# Orange-peel coupling of two in-plane magnetic layers

Two ferromagnetic layers that share the same ripple act on each other through their stray fields, even when each layer is uniformly magnetised. The coupling favours parallel magnetisations and shifts the switching loop of the free layer in a tunnel junction. Two routes lead to its strength: one uses magnetic surface charges, the other uses magnetisation currents.

## Geometry, conventions and result

SI units are used, with $\mathbf B=\mu_0(\mathbf H+\mathbf M)$. Energies are per unit plan area, averaged over one ripple wavelength $\lambda$. Every interface has the same displacement

$$\eta(x)=h\sin kx,\qquad k=\frac{2\pi}{\lambda},$$

where $h$ is the amplitude, half the peak-to-valley height. The layers occupy

- layer 1 (reference): $-t_1+\eta<z<\eta$,
- layer 2 (free): $s+\eta<z<s+t_2+\eta$.

The spacer has thickness $s$. Spacer and surroundings are nonmagnetic. All thicknesses are measured along $z$.

The magnetisation of layer 1 is $M_1\hat{\mathbf x}$. That of layer 2 is $M_2(\cos\theta\,\hat{\mathbf x}+\sin\theta\,\hat{\mathbf y})$. Both are rigid and uniform. The premises on the ripple are $kh\ll1$ and $s>2h$.

The interaction energy to order $h^2$ is

$$E=-J\cos\theta,$$

$$J=\frac{\mu_0M_1M_2h^2k}{4}\,e^{-ks}\left(1-e^{-kt_1}\right)\left(1-e^{-kt_2}\right).$$

This is the energy between the layers. Each layer also has a magnetostatic self-energy, but that is quadratic in its own magnetisation and does not change when the magnetisation reverses. It therefore does not contribute to the energy difference $2J$ between antiparallel and parallel states.

## Derivation 1: surface charges

**Step 1: find the charges.** A uniform magnetisation has no volume charge, since $\nabla\cdot\mathbf M=0$ inside the layer. Its surface charge per unit plan area is $\sigma=\mathbf M\cdot\mathbf N$, where $\mathbf N$ is the outward area vector per unit plan area. For the top and bottom of a layer,

$$\mathbf N_{\rm top}=(-\eta',0,1),\qquad \mathbf N_{\rm bottom}=(\eta',0,-1),\qquad \eta'=hk\cos kx.$$

The four charge densities are therefore

| Surface | Mean height | Charge density |
|---|---|---|
| layer 1, bottom | $-t_1$ | $+M_1hk\cos kx$ |
| layer 1, top | $0$ | $-M_1hk\cos kx$ |
| layer 2, bottom | $s$ | $+M_2\cos\theta\,hk\cos kx$ |
| layer 2, top | $s+t_2$ | $-M_2\cos\theta\,hk\cos kx$ |

The component of $\mathbf M_2$ along $y$ makes no charge, because $\mathbf N$ has no $y$ component.

**Step 2: find the potential of one sheet.** Write $\mathbf H=-\nabla\varphi$. Each charge is already of order $h$, so an energy to order $h^2$ needs the sheets at their mean heights alone. For a sheet $\sigma_a\cos kx$ at $z=0$, the potential obeys Laplace's equation on both sides, is continuous, and decays away from the sheet:

$$\varphi=C\,e^{-k|z|}\cos kx.$$

The normal component $H_z$ must jump by the charge density. The jump is $2kC\cos kx$, so $C=\sigma_a/(2k)$.

**Step 3: find the energy of a pair.** The interaction energy of layer 2 in the field of layer 1 is

$$-\mu_0\int\mathbf M_2\cdot\mathbf H_1\,dV=\mu_0\int\mathbf M_2\cdot\nabla\varphi_1\,dV=\mu_0\int\sigma_2\varphi_1\,dA,$$

where the last step is the divergence theorem. For two sheets of amplitudes $\sigma_a$ and $\sigma_b$ at distance $d$, the average of $\cos^2kx$ is $1/2$, so

$$E_{ab}=\frac{\mu_0\sigma_a\sigma_b}{4k}e^{-kd}.$$

**Step 4: add the four pairs.** For $\cos\theta>0$, the two surfaces facing the spacer carry opposite charges and attract. With the signs from the table,

$$E=\frac{\mu_0M_1M_2h^2k}{4}\cos\theta\left[-e^{-ks}+e^{-k(s+t_1)}+e^{-k(s+t_2)}-e^{-k(s+t_1+t_2)}\right].$$

The bracket factorises into $-e^{-ks}(1-e^{-kt_1})(1-e^{-kt_2})$, which gives the stated $J$.

## Derivation 2: magnetisation currents

This route uses no magnetic charge and no scalar potential. It finds the flux density of layer 1 from its currents, then integrates the energy of the magnetic moments through the volume of layer 2.

**Step 1: find the currents.** The magnetisation current density is $\mathbf j=\nabla\times\mathbf M$. For layer 1 it points along $y$:

$$j_y=\frac{\partial M_x}{\partial z}=M_1\left[\delta(z+t_1-\eta)-\delta(z-\eta)\right].$$

Expand in the displacement, using $\delta(z-\eta)=\delta(z)-\eta\,\delta'(z)+\dots$ The zeroth-order part is a pair of flat, opposite current sheets, whose field vanishes outside the layer. The first-order part is

$$j_y^{(1)}=M_1h\sin kx\left[\delta'(z)-\delta'(z+t_1)\right].$$

**Step 2: solve for the vector potential.** With $\mathbf B=\nabla\times(A_y\hat{\mathbf y})$, Ampère's law becomes $\nabla^2A_y=-\mu_0j_y$. Set $A_y=a(z)\sin kx$. The upper surface gives

$$a''-k^2a=-\mu_0M_1h\,\delta'(z).$$

The decaying function $g=e^{-k|z|}/(2k)$ satisfies $g''-k^2g=-\delta(z)$. Differentiating this equation shows that $a=\mu_0M_1h\,g'$, or

$$a(z)=-\frac{\mu_0M_1h}{2}\,\mathrm{sgn}(z)\,e^{-k|z|}.$$

The lower surface contributes the same function with opposite sign, centred at $z=-t_1$. Above layer 1 the sum is

$$A_y=-\frac{\mu_0M_1h}{2}\left(1-e^{-kt_1}\right)e^{-kz}\sin kx.$$

The component needed is $B_x=-\partial A_y/\partial z$:

$$B_x=-b\,e^{-kz}\sin kx,\qquad b=\frac{\mu_0M_1hk}{2}\left(1-e^{-kt_1}\right).$$

**Step 3: integrate over the rippled free layer.** The interaction energy of rigid moments is $-\int\mathbf M_2\cdot\mathbf B_1\,dV$. Since $B_y=0$, only $M_2\cos\theta\,B_x$ enters. The integral through layer 2 at fixed $x$ is

$$\int_{s+\eta}^{s+t_2+\eta}B_x\,dz=-\frac{b}{k}e^{-ks}\left(1-e^{-kt_2}\right)\sin kx\;e^{-kh\sin kx}.$$

Expand the last factor as $1-kh\sin kx$. The first term averages to zero over $x$. The second gives

$$\left\langle\int B_x\,dz\right\rangle=\frac{bh}{2}e^{-ks}\left(1-e^{-kt_2}\right).$$

The field of second order in $h$ adds nothing at this order. It would act on a flat layer, where its mean over $x$ alone counts. The currents of the two surfaces of layer 1 have zero sum, so this mean vanishes above layer 1 by Ampère's law.

**Step 4: collect the factors.** Multiplication by $-M_2\cos\theta$ and insertion of $b$ give

$$E=-\frac{\mu_0M_1M_2h^2k}{4}e^{-ks}\left(1-e^{-kt_1}\right)\left(1-e^{-kt_2}\right)\cos\theta.$$

The sign now has a direct reading. The field $B_x$ is positive over the troughs and negative over the crests. The free layer lies lower over the troughs, where the field is positive, and higher over the crests, where it is negative. Since the field decays with $z$, the layer samples a positive mean field.

## Numbers for a model junction

Take a model of a CoFeB/MgO/CoFeB junction with a nonmagnetic spacer of 1 nm and a ripple wavelength of 20 nm. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| ripple amplitude $h$ | 0.3 nm |
| reference thickness $t_1$ | 3 nm |
| free-layer thickness $t_2$ | 2 nm |
| reference magnetisation $M_1$ | 1.2 × 10⁶ A/m |
| free-layer magnetisation $M_2$ | 10⁶ A/m |

The factors of the formula are

- $kh=$ 0.0942,
- $e^{-ks}=$ 0.730,
- $1-e^{-kt_1}=$ 0.610,
- $1-e^{-kt_2}=$ 0.467.

They give $J=$ 2.22 × 10⁻⁶ J/m².

**Loop shift.** An applied field $H$ along $x$ adds $-\mu_0M_2t_2H\cos\theta$ to the energy of the free layer. The coupling thus acts as an added field

$$H_N=\frac{J}{\mu_0M_2t_2},$$

here 882 A/m. With layer 1 fixed and all other energy terms unchanged under $\mathbf M_2\to-\mathbf M_2$, the free-layer loop is centred at $H=-H_N$.

**Roughness budget.** Since $H_N\propto h^2$, a permitted shift $H_{\max}$ sets the amplitude

$$h_{\max}=h\sqrt{H_{\max}/H_N}.$$

For an assumed limit of 500 A/m, the model permits 0.226 nm.

**Thin layers.** For $kt_1\ll1$ and $kt_2\ll1$,

$$J\to\tfrac14\mu_0M_1M_2h^2k^3t_1t_2\,e^{-ks}.$$

The shift $H_N$ then no longer depends on $t_2$, because coupling and free-layer moment both grow in proportion to it.

The thin-layer limit lies above the closed formula throughout the plotted range of $\lambda$, and the two approach each other as the wavelength grows. Both give $J$ for $s=$ 1 nm, $h=$ 0.3 nm, $t_1=$ 3 nm and $t_2=$ 2 nm, with the magnetisations of the model junction. At its wavelength of 20 nm, the limit is too large by a factor of 2.1.

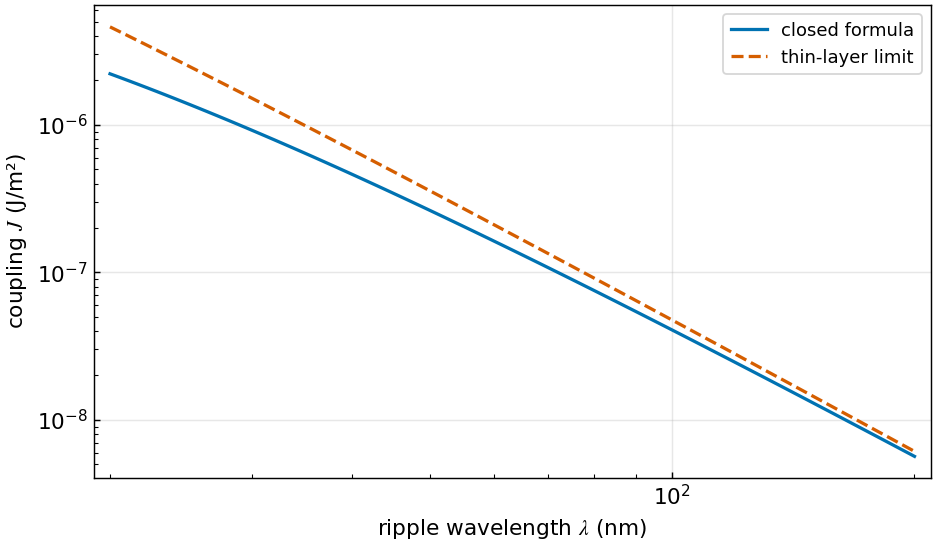

## Test of the small-ripple expansion

The charges can also be kept at their true heights. Let $u=kx$ on a surface of layer 1 and $u'=kx'$ on a surface of layer 2, with mean separation $d$. A charge harmonic $\cos nkx$ has the potential factor $e^{-nk|z|}/(2nk)$, by Step 2 of the first derivation. Summing the harmonics gives the kernel

$$\Lambda_d=\sum_{n=1}^{\infty}\frac{e^{-n\zeta}\cos n(u-u')}{n}=-\tfrac12\ln\left[1-2e^{-\zeta}\cos(u-u')+e^{-2\zeta}\right],$$

$$\zeta=k\left[d+h(\sin u'-\sin u)\right].$$

The condition $s>2h$ keeps $\zeta$ positive. The uniform harmonic drops out because $\cos u$ and $\cos u\sin u$ both average to zero. The coupling without expansion in $h$ is

$$J_{\rm full}=\mu_0M_1M_2h^2k\left\langle\cos u\cos u'\left(\Lambda_s-\Lambda_{s+t_1}-\Lambda_{s+t_2}+\Lambda_{s+t_1+t_2}\right)\right\rangle,$$

with the average over both $u$ and $u'$. For the model junction $J_{\rm full}=$ 2.206 × 10⁻⁶ J/m², against 2.217 × 10⁻⁶ J/m² from the closed formula. The two agree within 1 %.

## What each route assumes

**Both routes** assume

- rigid, uniform, in-plane magnetisations, with $\mathbf M_1$ along the ripple direction $x$;
- one sinusoidal ripple, in phase and of equal amplitude on all four surfaces, and unchanged along $y$;
- laterally unbounded layers, so that edge charges are absent;
- nonmagnetic material outside the two layers;
- $kh\ll1$ and $s>2h$.

**The charge route** also uses $\nabla\cdot\mathbf M=0$ inside each layer, which moves the whole interaction to the surfaces. It places the charges at the mean heights, which suffices at order $h^2$ because each charge is itself of order $h$.

**The current route** uses $\nabla\times\mathbf M=0$ inside layer 1, which confines its currents to the surfaces. It must keep the displaced boundaries of layer 2, because the first-order field averages to zero over a flat layer. It also needs the mean second-order field to vanish, which follows from the zero net current of layer 1.